Squeezed-state phase as hyperbolic area

1. Premises and conventions

P1. Three operators K₀ = K₀†, K₊ and K₋ = K₊† obey the su(1,1) relations

[K₀, K₊] = K₊,   [K₀, K₋] = −K₋,   [K₋, K₊] = 2·K₀.   (1)

They act on a ladder of states built on a normalised lowest state |k,0⟩, with K₋|k,0⟩ = 0 and K₀|k,0⟩ = k|k,0⟩. The number k > 0 is the Bargmann index of the ladder.

P2. The system is closed and obeys iħ d|Ψ⟩/dt = H|Ψ⟩, with

H = 2εK₀ + g [e^(iθ) K₊ + e^(−iθ) K₋],   ε > g ≥ 0.   (2)

The energies ε, g and the angle θ are real control parameters.

P3. The squeeze operator is

S(ζ) = exp(ζ* K₋ − ζ K₊),   ζ = r e^(iθ),   r ≥ 0.   (3)

Its exponent is anti-Hermitian, so S is unitary.

P4. The system starts in an eigenstate of H. The parameters run once round a smooth closed loop C in a time T, with ε > g throughout. Increasing θ is the positive sense. The adiabatic limit is T → ∞ at fixed loop.

Phase convention. Let |ψ⟩ be a normalised eigenvector of energy E, smooth and single-valued in the parameters. If the level is nondegenerate and separated by a gap along the loop, the adiabatic theorem gives, in the adiabatic limit,

|Ψ(t)⟩ = exp[iγ(t) − (i/ħ) ∫ E dt] |ψ(t)⟩.

Insert this in the Schrödinger equation and project on ⟨ψ|. The terms in E cancel and leave dγ/dt = i⟨ψ|dψ/dt⟩. The Berry connection β and the Berry phase γ of the loop are therefore

β = i⟨ψ|dψ⟩,   γ = ∮ β.   (4)

β is real because d⟨ψ|ψ⟩ = 0. A change of gauge |ψ⟩ → e^(iχ)|ψ⟩ gives β → β − dχ. Round the loop χ returns to its value up to a multiple of 2π, so e^(iγ) is gauge invariant.

2. The ladder and its boson realisations

By (1), K₊ raises the eigenvalue of K₀ by 1 and K₋ lowers it by 1. Let |k,m⟩ be the normalised state reached after m raising steps, and write K₋K₊|k,m⟩ = w(m)|k,m⟩. The relation K₋K₊ = K₊K₋ + 2·K₀ gives w(0) = 2k and w(m) = w(m−1) + 2(k + m). Summing the steps gives w(m) = (m + 1)(2k + m). This is positive for every m, so the ladder has no top:

K₀|k,m⟩ = μ|k,m⟩,   μ = k + m,   m = 0, 1, 2, …
K₊|k,m⟩ = √[(m + 1)(2k + m)] |k,m+1⟩.   (5)

Call μ the weight of the state and abbreviate |k,m⟩ as |μ⟩. Different rungs are orthogonal, hence

⟨μ|K₊|μ⟩ = ⟨μ|K₋|μ⟩ = 0.   (6)

One mode. With [a, a†] = 1 set

K₊ = a†²/2,   K₋ = a²/2,   K₀ = (a†a + 1/2)/2.

The commutators [a†a, a†²] = 2a†² and [a², a†²] = 4a†a + 2 reproduce (1). The operator a² annihilates the number states |0⟩ and |1⟩, so there are two ladders. Even states have k = 1/4 and m = n/2, and odd states have k = 3/4 and m = (n − 1)/2. In both,

μ = (n + 1/2)/2.   (7)

The weight equals the Bargmann index for n = 0 and n = 1. For higher n it exceeds the index by m.

Two modes. With independent boson operators a and b set

K₊ = a†b†,   K₋ = ab,   K₀ = (a†a + b†b + 1)/2.

Here [ab, a†b†] = a†a + b†b + 1, and a†b† raises a†a + b†b by 2, so (1) holds again. The operator ab annihilates each number state |n_a, n_b⟩ in which one mode is empty. Thus

k = (|n_a − n_b| + 1)/2,   m = min(n_a, n_b),   μ = (n_a + n_b + 1)/2.   (8)

The vacuum |0,0⟩ has μ = k = 1/2.

For one mode H conserves the parity of n. For two modes it conserves n_a − n_b. In either case the motion stays on one ladder, as P1 requires, and equal energies on different ladders cause no mixing.

3. Diagonalisation by a squeeze

Write S = exp(rG) and introduce a Hermitian partner P of the generator G:

G = e^(−iθ) K₋ − e^(iθ) K₊,   P = [e^(iθ) K₊ + e^(−iθ) K₋]/2.

From (1),

[G, K₀] = e^(−iθ) K₋ + e^(iθ) K₊ = 2P,
[G, P] = ([K₋, K₊] − [K₊, K₋])/2 = 2·K₀.

At fixed θ put U(r) = S K₀ S† and Y(r) = S P S†. Since d(S O S†)/dr = S [G, O] S† for an operator O independent of r,

dU/dr = 2Y,   dY/dr = 2U,   U(0) = K₀,   Y(0) = P.

The solution of this linear system is

S K₀ S† = K₀ cosh 2r + P sinh 2r,
S P S† = K₀ sinh 2r + P cosh 2r.   (9)

Reversing the sign of r exchanges S and S†:

S† K₀ S = K₀ cosh 2r − P sinh 2r.   (10)

Equation (2) reads H = 2εK₀ + 2gP. It is a multiple of the first line of (9) if

ε = (ħΩ/2) cosh 2r,   g = (ħΩ/2) sinh 2r.

For ε > g ≥ 0 these equations have one solution with Ω > 0 and r ≥ 0:

ħΩ = 2√(ε² − g²),   tanh 2r = g/ε.   (11)

Then H = ħΩ S K₀ S†, and its eigenstates and energies are

|ψ⟩ = S(ζ)|μ⟩,   E = ħΩμ.   (12)

On one ladder the levels are nondegenerate and spaced by ħΩ > 0, so the gap condition of Section 1 is met. The vector S(ζ)|μ⟩ is smooth and single-valued on the whole ζ plane. This fixes the gauge from here on. It does not depend on Ω, so β has no component along Ω.

4. The Berry connection

Radial component. At fixed θ, ∂S/∂r = S G. By (6),

i⟨ψ|∂ψ/∂r⟩ = i⟨μ|G|μ⟩ = 0.

Angular component. The first two relations in (1) give

e^(iθK₀) K₊ e^(−iθK₀) = e^(iθ) K₊,   e^(iθK₀) K₋ e^(−iθK₀) = e^(−iθ) K₋.

Apply this to the exponent of (3):

S(r e^(iθ)) = e^(iθK₀) S(r) e^(−iθK₀).   (13)

Differentiation gives ∂S/∂θ = i(K₀S − SK₀). Multiply by iS† from the left and use (10):

i S† ∂S/∂θ = −(S† K₀ S − K₀) = −(cosh 2r − 1) K₀ + P sinh 2r.

In the state |μ⟩ the term in P has zero mean, by (6), and K₀ gives μ. Hence

β = −μ (cosh 2r − 1) dθ = −2μ sinh²r dθ.   (14)

For the circle on which r is fixed and θ advances by 2π,

γ = −2πμ (cosh 2r − 1) = −4πμ sinh²r.   (15)

Equation (10) also gives ⟨ψ|K₀|ψ⟩ = μ cosh 2r, so (15) can be written

γ = −2π (⟨ψ|K₀|ψ⟩ − μ).   (16)

In both boson realisations one step up the ladder adds one pair of quanta. The phase of the circle is thus −2π times the mean number of pairs added by the squeeze.

5. The hyperboloid and its area

Define

X₀ = cosh 2r,   X₁ = sinh 2r cos θ,   X₂ = sinh 2r sin θ.

These are the coefficients in

H = ħΩ [X₀ K₀ + X₁ (K₊ + K₋)/2 + i X₂ (K₊ − K₋)/2],   (17)

and they satisfy

X₀² − X₁² − X₂² = 1,   X₀ ≥ 1.

Each ζ labels one point on this upper sheet of a two-sheeted hyperboloid, and each point of the sheet has one ζ. The apex X₀ = 1 is ζ = 0.

The group acts on the sheet by conjugation of H. Conjugation with e^(iφK₀) rotates (X₁, X₂) through the angle φ. Conjugation with S(u/2), u real, acts through (9) at θ = 0. It leaves K₊ − K₋ fixed, since that operator is proportional to its generator. The coefficients in (17) then change as

X₀ → X₀ cosh u + X₁ sinh u,
X₁ → X₀ sinh u + X₁ cosh u,
X₂ → X₂.   (18)

This is a Lorentz boost. Rotations and boosts both preserve the line element

dℓ² = dX₁² + dX₂² − dX₀²,

which is taken as the metric of the sheet. Every length and area below refers to it.

On the sheet,

dX₁² + dX₂² = 4 cosh²2r dr² + sinh²2r dθ²,   dX₀² = 4 sinh²2r dr².

Subtract, and put ρ = 2r:

dℓ² = 4 dr² + sinh²2r dθ² = dρ² + sinh²ρ dθ².   (19)

This metric is positive definite, and ρ is the geodesic distance from the apex. A metric dρ² + f(ρ)² dθ² has Gaussian curvature −f″/f. With f = sinh ρ the curvature is −1, so the sheet is the hyperbolic plane of unit curvature radius.

The area element is the square root of the metric determinant times dr∧dθ:

dA = 2 sinh 2r dr∧dθ.   (20)

The circle of fixed r bounds a cap. Integrating (20) over θ from 0 to 2π and over the radial coordinate from 0 to r gives

A = 2π (cosh 2r − 1) = 4π sinh²r.   (21)

6. Phase equals weight times area

Comparison of (15) with (21) gives γ = −μA for the circle. For a general loop, first remove the coordinate singularity at the apex. Since X₁ dX₂ − X₂ dX₁ = sinh²2r dθ and sinh²2r = (X₀ − 1)(X₀ + 1), equation (14) becomes

β = −μ (X₁ dX₂ − X₂ dX₁)/(1 + X₀).   (22)

The denominator is positive because X₀ ≥ 1, so β is smooth on the whole sheet. Stokes' theorem therefore applies whether or not the loop encloses the apex. The exterior derivative of (14) is

dβ = −2μ sinh 2r dr∧dθ = −μ dA.

The Berry curvature per unit hyperbolic area is the constant −μ. Under P1–P4, in the adiabatic limit,

γ = −μA = −(k + m) A.   (23)

Here A is the oriented area enclosed by C. It is positive for a simple loop run counterclockwise in the ζ plane. For a self-crossing loop each region counts with its winding number.

Special cases for the circle, from (7), (8) and (21):

Lowest state of any ladder:   γ = −kA.
One mode, S|n⟩:   γ = −(n + 1/2) A/2 = −2π (n + 1/2) sinh²r.
Two modes, S|n_a, n_b⟩:   γ = −(n_a + n_b + 1) A/2 = −2π (n_a + n_b + 1) sinh²r.
Two-mode vacuum, k = 1/2:   γ = −A/2 = −2π sinh²r.

Consequences of (23):

(a) The phase is independent of Ω and of how the time is distributed along the loop. Reversing the loop reverses its sign.

(b) The Berry phases of neighbouring rungs differ by −A, whatever the value of k.

(c) A fixed rotation or a fixed boost (18) preserves area and orientation. A circle moved off the apex by a fixed squeeze therefore keeps its phase (15).

7. The two-mode vacuum in the number basis

For two modes, [G, a] = e^(iθ) b† and [G, b†] = e^(−iθ) a. The method of Section 3 then gives

S a S† = a cosh r + e^(iθ) b† sinh r.

This operator annihilates |ψ⟩ = S|0,0⟩, because a annihilates |0,0⟩. The state lies on the ladder n_a = n_b, so in number states |ψ⟩ = Σ c(m)|m,m⟩. Setting the coefficient of |m,m+1⟩ in S a S†|ψ⟩ to zero gives

c(m+1) cosh r + c(m) e^(iθ) sinh r = 0.

So c(m) = c(0)(−e^(iθ) tanh r)^m. The geometric series Σ (tanh²r)^m = cosh²r fixes |c(0)| = 1/cosh r.

By (13), c(0) = ⟨0,0|S|0,0⟩ is independent of θ. It is real, because G has real matrix elements at θ = 0. It is continuous, never zero, and equal to 1 at r = 0, hence positive:

S|0,0⟩ = (1/cosh r) Σ (−e^(iθ) tanh r)^m |m,m⟩,   m = 0, 1, 2, …   (24)

With Σ m x^m = x/(1 − x)² and x = tanh²r, the mean occupation of each mode is

⟨m⟩ = Σ m |c(m)|² = sinh²r.

Each coefficient obeys ∂c(m)/∂θ = i m c(m). Thus i⟨ψ|∂ψ/∂θ⟩ = −⟨m⟩, and the circle gives γ = −2π sinh²r, in agreement with (16) and (23).

8. The circle at finite speed

Hold r and Ω fixed and let θ = νt, with ν = 2π/T > 0. Let H(0) be the Hamiltonian at θ = 0. Then H(t) = e^(iνtK₀) H(0) e^(−iνtK₀). The substitution |Ψ⟩ = e^(iνtK₀)|η⟩ removes the time dependence:

iħ d|η⟩/dt = [H(0) + ħνK₀] |η⟩.

The bracket has the form (2), with θ = 0 and ε replaced by ε + ħν/2. By Section 3 it equals ħΩ′ S(r′) K₀ S(r′)†, where

Ω′ cosh 2r′ = Ω cosh 2r + ν,   Ω′ sinh 2r′ = Ω sinh 2r.

The difference of the squares gives Ω′. With δ = r − r′, the subtraction formula for sinh gives δ:

Ω′ = √(Ω² + 2νΩ cosh 2r + ν²),   sinh 2δ = (ν/Ω′) sinh 2r.   (25)

Start in S(r)|μ⟩. After one turn,

|Ψ(T)⟩ = e^(2πiK₀) S(r′) exp(−iΩ′T K₀) S(r′)† S(r)|μ⟩.

Weights on one ladder differ by integers, so e^(2πiK₀) is the number e^(2πiμ). Squeezes with real arguments share one generator, so S(r′)† S(r) = S(δ). The return amplitude therefore factorises:

⟨Ψ(0)|Ψ(T)⟩ = e^(−iμΩT) e^(iΦ) Q,
Φ = 2πμ [1 − (Ω′ − Ω)/ν],
Q = Σ p(j) exp[−iΩ′T (j − m)].   (26)

The sum runs over the rungs j = 0, 1, 2, …, and p(j) = |⟨k,j|S(δ)|k,m⟩|². The first factor is the dynamical phase factor of the level (12).

The p(j) sum to 1 and the term j = m carries no phase, so |Q − 1| ≤ 2[1 − p(m)]. As ν → 0, (25) gives δ → 0. Then p(m) → 1 and Q → 1.

Expansion of (25) at fixed r gives

Ω′ = Ω + ν cosh 2r − ν² sinh²2r/(2·Ω) + O(ν³/Ω²),

and hence

Φ = −μA + πμ (ν/Ω) sinh²2r + O(ν²/Ω²).   (27)

In the limit ν → 0 the state returns with the dynamical phase plus −μA. This proves (23) for the circle without use of the adiabatic theorem.

For the two-mode vacuum, (24) gives p(j) = (tanh δ)^(2j)/cosh²δ. The sum in (26) is geometric:

Q = 1/[cosh²δ − sinh²δ exp(−iΩ′T)],
1/|Q|² = 1 + sinh²2δ sin²(Ω′T/2).

The probability of ending outside the initial state is 1 − |Q|². The number 1/(Q cosh²δ) lies on a circle of radius tanh²δ about 1. These two facts give the bounds

1 − |Q|² ≤ sinh²2δ,   |arg Q| ≤ arcsin(tanh²δ).   (28)

9. Illustration: magnon vacuum of a model antiferromagnet

Model. Take two sublattices of N sites each, with periodic boundaries and dimensionless spins of length s. Sites l point up and sites l′ point down along the easy axis z. Each site has Z neighbours on the other sublattice, at vectors d that occur in pairs ±d. With exchange J > 0 and anisotropy D > 0,

H_spin = J Σ [s_l^z s_l′^z + (e^(−iθ) s_l^+ s_l′^− + e^(iθ) s_l^− s_l′^+)/2] − D Σ (s^z)².

The first sum runs over bonds and the second over all sites. The twist θ of the transverse exchange is an assumed control parameter. At θ = 0 the exchange is isotropic.

Use the Holstein–Primakoff representation at leading order in 1/s:

s_l^z = s − a_l†a_l,   s_l^+ = √(2·s) a_l,
s_l′^z = −s + b_l′†b_l′,   s_l′^+ = √(2·s) b_l′†.

The magnon model is defined by keeping the terms of order s, which are quadratic in the bosons. Each bond contributes

Js [a_l†a_l + b_l′†b_l′ + e^(−iθ) a_l b_l′ + e^(iθ) a_l†b_l′†],

and the anisotropy adds 2Ds per quantum on each site.

Expand both sets of operators in plane waves of wave vector q, normalised by 1/√N. The lattice sums couple the mode a(q) to the mode b(−q) and to no other. Up to a constant independent of θ, the Hamiltonian is a sum of commuting terms, one for each q:

H_q = ε (a†a + b†b + 1) + ZJs f(q) [e^(iθ) a†b† + e^(−iθ) ab],
ε = ZJs + 2Ds,   f(q) = (1/Z) Σ cos(q·d).

Here a = a(q), b = b(−q), and the last sum runs over the Z neighbour vectors.

Take the pair q = 0. Then f = 1 and H_q is (2) with g = ZJs. The condition ε > g holds because D > 0. One magnon raises μ by 1/2, so by (11) and (12) its energy is

ħω = ħΩ/2 = √(ε² − g²).

The ground state of the pair is the two-mode squeezed vacuum (24), with μ = k = 1/2 and cosh 2r = ε/(ħω). One turn of the twist gives this pair the phase

γ = −A/2 = −π [ε/(ħω) − 1].   (29)

Numbers. Assume s = 2.5, Z = 8, J = 0.3 meV and D = 0.02 meV. The results belong to this model, not to any real compound.

Diagonal energy:   ε = 6.10 meV
Pair coupling:   g = 6 meV
Magnon energy:   ħω = 1.10 meV
Squeeze parameter:   r = 1.20, with cosh 2r = 5.545
Mean occupation of each sublattice mode:   sinh²r = 2.273
Hyperbolic area of the cap:   A = 28.56
Berry phase:   γ = −A/2 = -14.280 rad

Reduced to the interval (−π, π], the Berry phase is -1.714 rad.

Let the turn take an assumed time T = 10 ns, so that ν/Ω = 1.88 × 10⁻⁴. Equation (26) gives Φ = -14.271 rad. The difference Φ − γ is 0.00878 rad, and the first-order term of (27) gives 0.00879 rad. By (28), the probability of leaving the squeezed vacuum is at most about 1.0 × 10⁻⁶, and Q shifts the phase by at most about 2.6 × 10⁻⁷ rad. After removal of the dynamical phase, the pair thus returns with a phase that differs from −A/2 by less than a thousandth of that value.

The offset Φ − γ falls in proportion to ν/Ω as the turn slows, while the bound (28) on |arg Q| falls as its square, so Φ carries the leading correction to −A/2. Both are plotted for the magnon pair, with μ = 1/2 and r = 1.20 held fixed, and the vertical line marks the turn with T = 10 ns. The first-order term of (27) follows the exact offset while ν/Ω is well below 1/cosh 2r = 0.18 and overestimates it for faster turns.

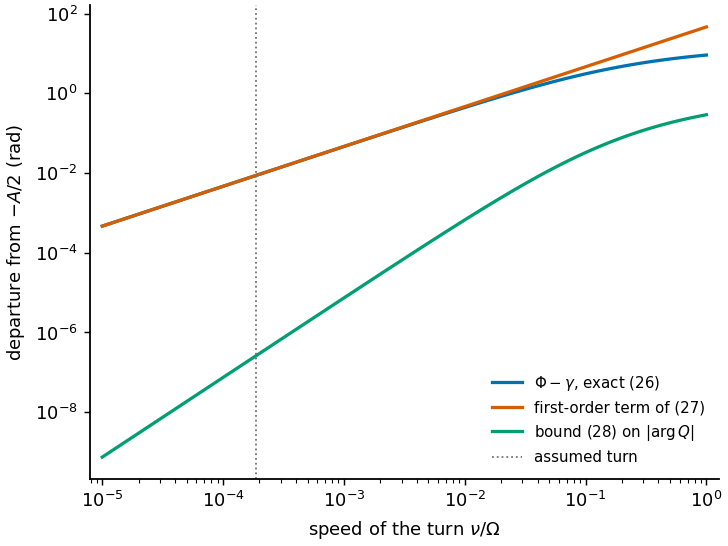

